\section*{Dynamic screening of the Fr\"ohlich vertex: response to doping}

\textbf{Question.} Electrons are added to an anatase TiO$_2$ model crystal. The density $n$ is raised from zero to 0.005, 0.2 or 0.35~nm$^{-3}$; nothing else changes. How do the squared electron--phonon vertex at the frequency $\omega_L$ and the longitudinal mode frequencies respond?

\subsection*{Premises}

\begin{itemize}
\item Wavevector $\mathbf q$ along the $c$ axis, bare interaction $v=e^2/(\varepsilon_0q^2)$, carriers treated in RPA with polarisability $\chi_0(q,\omega)$.
\item One undamped polar mode is assumed for fields along $c$, with transverse frequency $\omega_T$ and longitudinal frequency $\omega_L>\omega_T$.
\item $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static constants of the undoped crystal.
\end{itemize}

The lattice and the carriers add in the dielectric function:
\begin{equation}
W=\frac{v}{\varepsilon_\infty\dfrac{\omega_L^2-\omega^2}{\omega_T^2-\omega^2}-v\chi_0},
\qquad \frac{\varepsilon_s}{\varepsilon_\infty}=\frac{\omega_L^2}{\omega_T^2}.
\label{W}
\end{equation}

\subsection*{Splitting the interaction}

Define $\varepsilon_e=1-v\chi_0/\varepsilon_\infty$. Then
\begin{equation}
W=\frac{v}{\varepsilon_\infty\varepsilon_e}\,
\frac{\omega^2-\omega_T^2}{\omega^2-\Omega^2},
\qquad
\Omega^2=\omega_T^2+\frac{\omega_L^2-\omega_T^2}{\varepsilon_e(q,\omega)}.
\label{Om}
\end{equation}
Writing $\omega^2-\omega_T^2=(\omega^2-\Omega^2)+(\Omega^2-\omega_T^2)$ gives
\begin{equation}
W=\frac{v}{\varepsilon_\infty\varepsilon_e}+\left(\frac{g_F}{\varepsilon_e}\right)^2D,
\qquad D=\frac{2\omega_L/\hbar}{\omega^2-\Omega^2},
\label{split}
\end{equation}
\begin{equation}
g_F^2=\frac{\hbar\omega_L}{2}\,v\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}
Here $g_F$ is real and $g_F^2$ has the dimension energy$^2\times$volume. The factor is $1/\varepsilon_e^2$, not $1/|\varepsilon_e|^2$: a complex $\varepsilon_e$ keeps its phase.

\subsection*{Long-wave carriers}

Take a parabolic band with mass $m$ along $c$. An occupied state $k$ contributes to $\chi_0$ the amount
\begin{equation}
\frac{1}{\hbar\omega-aq-bq^2}-\frac{1}{\hbar\omega-aq+bq^2}
\;\to\;\frac{2bq^2}{(\hbar\omega)^2},
\quad a=\frac{\hbar^2k}{m},\; b=\frac{\hbar^2}{2m},
\end{equation}
as $q\to0$ at fixed $\omega\neq0$, where $k$ is the component along $c$. Summing over occupied states gives $\chi_0\to nq^2/(m\omega^2)$, so
\begin{equation}
\varepsilon_e=1-\frac{\omega_p^2}{\omega^2},\qquad
\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_\infty m}.
\end{equation}
The poles $\omega^2=\Omega^2$ of $D$ then solve
\begin{equation}
P(\omega^2)=\omega^4-(\omega_L^2+\omega_p^2)\,\omega^2+\omega_p^2\omega_T^2=0.
\label{modes}
\end{equation}

\subsection*{Prediction by reasoning}

Let $n_c$ be the density at which $\omega_p=\omega_L$, and $r=n/n_c$. The squared vertex at $\omega_L$, relative to the undoped crystal, is
\begin{equation}
S=\frac{1}{\varepsilon_e(\omega_L)^2}=\frac{1}{(1-r)^2}.
\label{S}
\end{equation}
\begin{itemize}
\item $0<r<1$: $0<\varepsilon_e<1$. The vertex is enhanced.
\item $1<r<2$: $-1<\varepsilon_e<0$. The vertex factor changes sign, but $S>1$ still.
\item $r>2$: $\varepsilon_e<-1$. The vertex is reduced.
\end{itemize}
These notes call $r<1$ the polaron side and $r>2$ the Fermi-liquid side; the names refer to this vertex criterion.

For the modes, $P(\omega_L^2)$ and $P(\omega_T^2)$ are both negative. Hence $\omega_+>\omega_L$ and $\omega_-<\omega_T$ at every $n>0$: the upper mode moves up. To first order in $r$,
\begin{equation}
\omega_+-\omega_L\simeq\frac{\omega_L}{2}\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)r.
\label{shift}
\end{equation}

Static screening predicts otherwise. With a finite positive compressibility, $\varepsilon_e(q,0)\to+\infty$ as $q\to0$, so the vertex vanishes and the pole drops to $\omega_T$. For $\omega_p<\omega_L$ this gives the wrong sign for both the vertex change and the shift of the upper mode.

\subsection*{Prediction by calculation}

Compiled values for fields along $c$ (Gonzalez et al.) are $\varepsilon_s=22.7$ and $\varepsilon_\infty=5.41$. Assumed model parameters are $\hbar\omega_L=90$~meV and $m=4\,m_e$. They give $\hbar\omega_T=43.9$~meV and $n_c=0.127$~nm$^{-3}$.

\begin{center}
\begin{tabular}{ccccc}
$n$ (nm$^{-3}$) & $r$ & $S$ & $\hbar\omega_+$ (meV) & $\hbar\omega_-$ (meV)\\ \hline
0.005 & 0.0393 & 1.08 & 91.4 & 8.58\\
0.2 & 1.57 & 3.04 & 140 & 35.4\\
0.35 & 2.75 & 0.325 & 170 & 38.6
\end{tabular}
\end{center}

\begin{itemize}
\item \textbf{Lowest density.} The vertex is enhanced. The upper mode rises by 1.35~meV; Eq.~\eqref{shift} gives 1.35~meV.
\item \textbf{Middle density.} $\omega_p$ exceeds $\omega_L$, yet $S>1$: crossing $n_c$ does not by itself reduce the squared vertex.
\item \textbf{Highest density.} $S<1$: the vertex is now screened, while $\omega_+$ is still above $\omega_L$.
\end{itemize}

\textbf{Check at $r=1$.} $S$ diverges there, but $W$ does not. At $\omega=\omega_L$ the lattice term in Eq.~\eqref{W} vanishes, leaving
\begin{equation}
W(\omega_L)=-\frac{v}{\varepsilon_\infty r}.
\end{equation}
The divergences of the two parts of Eq.~\eqref{split} cancel. Thus $S$ measures the vertex, not the whole interaction.

\textbf{Answer.} Doping first strengthens the vertex at $\omega_L$ and weakens it below its undoped size when $n>2n_c$; the upper mode lies above $\omega_L$ throughout.

The upper mode starts at $\hbar\omega_L$ and rises steadily with density, even where $\omega_p$ is still below $\omega_L$. Plotted against $n$ are the two mode energies from Eq.~\eqref{modes} and the plasma energy $\hbar\omega_p$, with $\hbar\omega_L=90$~meV, $m=4\,m_e$, $\varepsilon_s=22.7$ and $\varepsilon_\infty=5.41$ held fixed. The lower mode also rises, but stays below $\hbar\omega_T$.

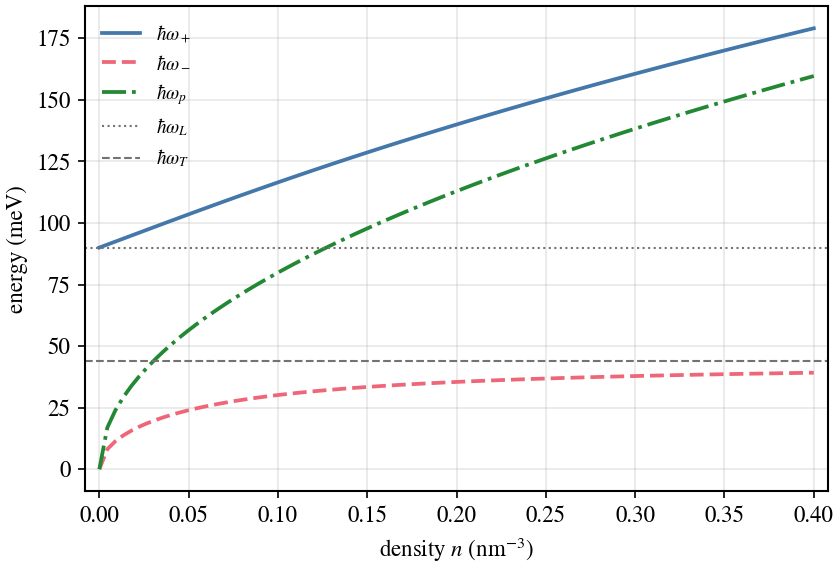

